# Above-barrier reflection from a complex turning point: limits and scaling

**At the statement.** A particle of mass $m$ and energy $E$ comes from the left onto an analytic potential $V=V_0f(x/a)$. Here $V_0>0$, and on the real axis $0<f\le1$, with constant limits at both ends. For $E>V_0$ the momentum $p=\sqrt{2m(E-V)}$ is taken positive on the real axis and continued into the upper half-plane. To leading semiclassical order the reflection probability is

$$R\simeq e^{-G},\qquad G=\frac{4}{\hbar}\,\mathrm{Im}\,S,\qquad S=\int_{x_r}^{x_c}p\,dx. \tag{1}$$

The real point $x_r$ is arbitrary, since moving it changes $S$ by a real amount. The turning point $x_c$ is the nearest zero of $p$, meaning the one with the smallest $\mathrm{Im}\,S$. The premises are:

- The zero is simple, and no singularity lies between it and the real axis.
- The action from it to any other zero or singularity is large in modulus compared with $\hbar$.
- The other zeros in the upper half-plane have $\mathrm{Im}\,S$ larger by many $\hbar$.

**At the factor 4.** Near a simple zero the Schrödinger equation becomes Airy's equation. Its connection formula joins a single transmitted wave to incident and reflected waves $p^{-1/2}\exp(\pm\frac{i}{\hbar}\int_{x_c}^x p\,dx)$ whose coefficients have equal modulus. Moving the lower limit to $x_r$ multiplies these coefficients by $e^{\mp iS/\hbar}$. The reflection amplitude therefore has modulus $|e^{2iS/\hbar}|$, and squaring gives (1) with prefactor one.

**At "semiclassical".** The five quantities $m,E,V_0,a,\hbar$ involve three dimensions and leave two independent groups. With $z=x/a$,

$$\psi''+\lambda^2[\varepsilon-f(z)]\psi=0,\qquad \lambda=\frac{a\sqrt{2mV_0}}{\hbar},\qquad \varepsilon=\frac{E}{V_0}.$$

Thus $G$ is $\lambda$ times a function of $\varepsilon$, and the semiclassical limit is $\lambda\to\infty$ at fixed $\varepsilon$. We also use $k_1=\sqrt{2mE}/\hbar$ and $\kappa=k_1a=\lambda\sqrt\varepsilon$.

## The smooth step

**At the contour.** Take $f=1/(1+e^{-z})$ and $k_2=\sqrt{2m(E-V_0)}/\hbar$. On the line $x=s+i\pi a$ the potential is real, $V=V_0/(1-e^{-s/a})$. It has a pole at $s=0$, and $p$ vanishes at $s_c=-a\ln(1-1/\varepsilon)>0$. Climb to this line far to the right, where $p=\hbar k_2$, and return along it to $s_c$. The climb contributes $i\pi a\hbar k_2$ and the return is real, so

$$G=4\pi ak_2=4\pi\lambda\sqrt{\varepsilon-1}.$$

**At "the limit of the closed form".** The known hypergeometric solution factorises as

$$R=\frac{\sinh^2\pi a(k_1-k_2)}{\sinh^2\pi a(k_1+k_2)}=e^{-G}\left(\frac{1-e^{-D_-}}{1-e^{-D_+}}\right)^2,\qquad D_\pm=2\pi a(k_1\pm k_2). \tag{2}$$

The parameter $D_-$ measures the action between zero and pole. With $t=e^{-s/a}$ and $t_0=(k_2/k_1)^2$,

$$\frac1\hbar\int_0^{s_c}|p|\,ds=\kappa\int_{t_0}^1\sqrt{\frac{t-t_0}{1-t}}\,\frac{dt}{t}=\frac{D_-}{2}.$$

Expanding (2) gives three regimes.

- **Smooth, $D_-\gg1$.** Here $Re^{G}=1-2(e^{-D_-}-e^{-D_+})+O(e^{-2D_-})$. At threshold $D_-=2\pi\lambda$, so for $\lambda\gg1$ formula (1) holds down to $k_2=0$.
- **Fast, $D_-\ll1\ll D_+$.** Here $R\simeq e^{-G}D_-^2(1-D_-+\dots)$ with $D_-\simeq\pi\lambda/\sqrt\varepsilon$. The prefactor scales as $V_0^2/E$, so a short wavelength does not suffice for (1).
- **Abrupt, $D_+\ll1$.** Here $R=\left(\frac{k_1-k_2}{k_1+k_2}\right)^2\left(1-\frac43\pi^2a^2k_1k_2+\dots\right)$, whose leading term contains neither $a$ nor $\hbar$.

The smooth regime ends at $D_-=2\pi\lambda(\sqrt\varepsilon-\sqrt{\varepsilon-1})=1$. For $2\pi\lambda>1$ this gives

$$\varepsilon_*=\left(\pi\lambda+\frac{1}{4\pi\lambda}\right)^2.$$

## The Gaussian barrier

**At "the nearest zero".** Take $f=e^{-z^2}$ and $L=\ln\varepsilon$. There are no poles, and the zeros in the upper half-plane are $z_n=i\sqrt{L-2\pi in}$ for integer $n$. The closest to the real axis is $z_0=i\sqrt L$. Integrating along $z=iy$ gives

$$G=4\lambda\int_0^{\sqrt L}\sqrt{e^L-e^{y^2}}\,dy. \tag{3}$$

**At small excess energy.** Put $y=\sqrt L\,\eta$. The integrand becomes $\sqrt{L(1-\eta^2)}\,[1+\frac L4(1+\eta^2)+\dots]$. Over $0\le\eta\le1$ the integrals of $\sqrt{1-\eta^2}$ and $\eta^2\sqrt{1-\eta^2}$ are $\pi/4$ and $\pi/16$. With $\delta=\varepsilon-1$,

$$G=\pi\lambda L\left(1+\tfrac{5}{16}L+\dots\right)=\pi\lambda\delta\left(1-\tfrac{3}{16}\delta+\dots\right). \tag{4}$$

The leading term equals $2\pi(E-V_0)/\hbar\omega$, where $\omega=\sqrt{2V_0/ma^2}$ describes the parabolic top. The leading term and the correction in $\delta$ reach unit magnitude at, respectively,

$$\delta_1=\frac{1}{\pi\lambda},\qquad \delta_2=\frac{4}{\sqrt{3\pi\lambda}}.$$

For $\lambda\gg1$ and $\delta\ll\delta_2$ we may use Kemble's solution for a parabola, $R=1/(1+e^G)$. Below $\delta_1$ the zero is no longer isolated from its complex conjugate, and $R=\frac12-\frac G4+\dots$. Above $\delta_1$, $R=e^{-G}(1-e^{-G}+\dots)$. Reflection thus falls as a simple exponential of energy in the window $\delta_1\ll\delta\ll\delta_2$, whose ends have a ratio proportional to $\sqrt\lambda$.

**At high energy.** Substituting $u=L-y^2$ in (3) gives

$$G=4\kappa\left[\sqrt L-\int_0^L\frac{1-\sqrt{1-e^{-u}}}{2\sqrt{L-u}}\,du\right].$$

The numerator decays exponentially, and its integral from zero to infinity is $2(1-\ln2)$. For $L\gg1$, therefore,

$$G=4\kappa\sqrt L\left[1-\frac{1-\ln2}{L}+O(L^{-2})\right]. \tag{5}$$

The exponent grows as $\sqrt{E\ln E}$, against $\sqrt E$ for the step. The relative corrections $5L/16$ and $(1-\ln2)/L$ are equal at $L_\times=4\sqrt{(1-\ln2)/5}$, that is, at $\varepsilon_\times=$ 2.69, independently of $\lambda$. There the two-term form of (4) in $L$ lies 5.3% below (3), and (5) lies 4.8% above it.

The two expansions together follow the full integral (3) closely, the two-term form of (4) in $L$ below $\varepsilon_\times$ and (5) above, while each falls away from it far on the other side. The plot shows $G/\lambda$ against $\varepsilon$ on logarithmic axes, so the curves hold for every $\lambda$. The parabolic-top value $\pi\delta$ lies above (3) throughout and increasingly overestimates the exponent as the energy rises.

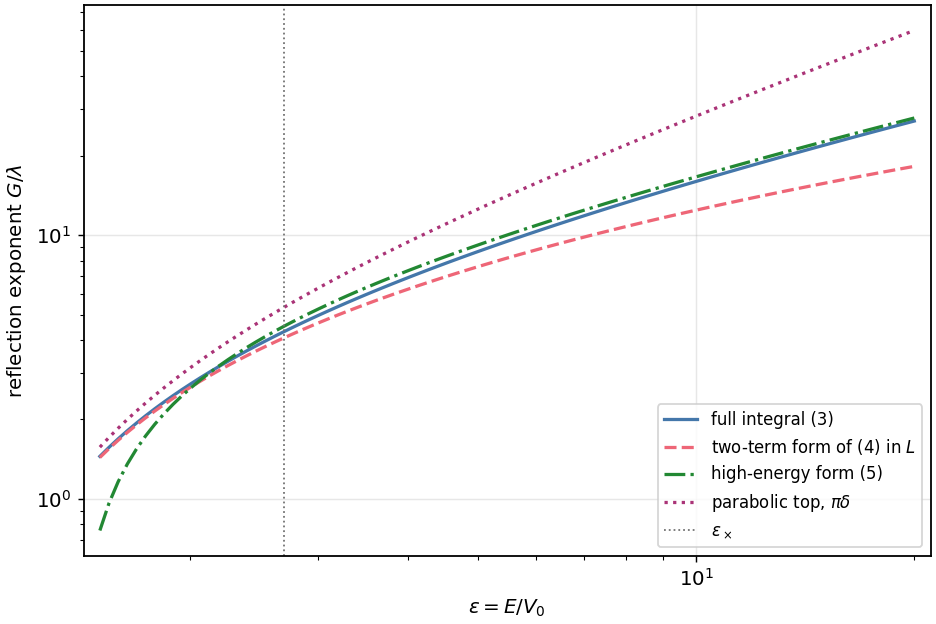

**At "isolated".** Join $z_0$ to $z_1$ along $z^2=-L+i\theta$. The action between them, in units of $\hbar$, is

$$\Phi=\kappa\int_0^{2\pi}\frac{\sqrt{1-e^{-i\theta}}}{2\sqrt{L-i\theta}}\,d\theta. \tag{6}$$

For large $L$, expand the denominator in $\theta/L$ and the numerator in powers of $e^{-i\theta}$. The constant term of the latter series gives

$$\mathrm{Re}\,\Phi\simeq\frac{\pi\kappa}{\sqrt L},\qquad \mathrm{Im}\,\Phi\simeq\frac{\pi^2\kappa}{2L^{3/2}}.$$

The factor $|e^{2iS/\hbar}|$ of each neighbour $z_{\pm1}$ is that of $z_0$ times $e^{-2\,\mathrm{Im}\,\Phi}$. The two ways of making $E/V_0$ large now differ:

- Raising $E$ at fixed $\lambda$ makes both parts of $\Phi$ grow without bound, because $\kappa=\lambda e^{L/2}$. The zero stays isolated, in contrast to that of the step.
- Lowering $V_0$ at fixed $\kappa$ shrinks both parts. The neighbours lose their suppression at $L^{3/2}\sim\pi^2\kappa$, and the action between zeros falls to order $\hbar$ at $L\sim\kappa^2$.

**At the weak barrier.** The amplitude to first order in $V_0$ gives the Born probability

$$R_B=\left|\frac{m}{\hbar^2k_1}\int_{-\infty}^{\infty} Ve^{2ik_1x}dx\right|^2=\frac{\pi\kappa^2}{4}\,e^{-2L-2\kappa^2}. \tag{7}$$

For a narrow barrier, $\kappa\ll1$, this is $(\pi\lambda^4/4\kappa^2)(1-2\kappa^2+\dots)$. The exponent $2L+2\kappa^2$ exceeds the leading term of (5) by $2(\kappa-\sqrt L)^2$. The two touch at $L=\kappa^2$, the crossover found from $\Phi$. Since $\kappa^2/L=\lambda^2e^L/L\ge e\lambda^2$, no energy reaches this crossover when $\lambda>e^{-1/2}$.

## Caesium atoms over a light sheet

**At the scales.** Model the atoms as independent particles of mass 132.905 amu moving in one dimension through the conservative potential $V_0e^{-2x^2/w^2}$. Assume a height $V_0/k_B=$ 100 nK and a waist $w=$ 1000 nm. Then $a=w/\sqrt2=$ 707 nm, $\lambda=$ 5.23 and $\omega=$ 5000 s$^{-1}$.

The classical threshold speed is 3.54 mm/s. The crossovers $\delta_1=$ 0.0608 and $\delta_2=$ 0.570 correspond to excess energies $(E-V_0)/k_B$ of 6.08 nK and 57.0 nK.

In the table, the expansion is the two-term form of (4) in $L$ below $\varepsilon_\times$, and (5) above it. The last column is the model's reflection probability to leading semiclassical order.

| $E/V_0$ | Incident speed (mm/s) | $G$ from (3) | Expansion | $e^{-G}$ |
|---|---|---|---|---|
| 1.2 | 3.87 | 3.18 | 3.17 | 0.042 |
| 1.5 | 4.33 | 7.59 | 7.51 | 5.1 × 10⁻⁴ |
| 2 | 5.00 | 14.3 | 13.9 | 6.4 × 10⁻⁷ |
| 5 | 7.91 | 45.4 | 48.1 | 1.9 × 10⁻²⁰ |
| 20 | 15.8 | 142 | 145 | 3.0 × 10⁻⁶² |

**At the choice of regime.** At $E/V_0=$ 2, (6) gives $\mathrm{Im}\,\Phi=$ 9.67, so the neighbouring zeros are suppressed by a factor of 4.0 × 10⁻⁹. At the same energy (7) gives 2.7 × 10⁻⁴⁷, far below the tabulated value. Because $\lambda>e^{-1/2}$, this barrier reaches the Born crossover at no energy, whereas a step with the same $a$ and $V_0$ leaves its smooth regime at $\varepsilon_*=$ 271.

**At changing the beam.** At fixed $E/V_0$, $G\propto w\sqrt{mV_0}$. Doubling the waist, or quadrupling both energies, squares every entry in the last column. At fixed excess energy with $\delta\ll1$, (4) gives instead $G\propto w(E-V_0)\sqrt{m/V_0}$, so a higher barrier reflects more at the same energy above its top.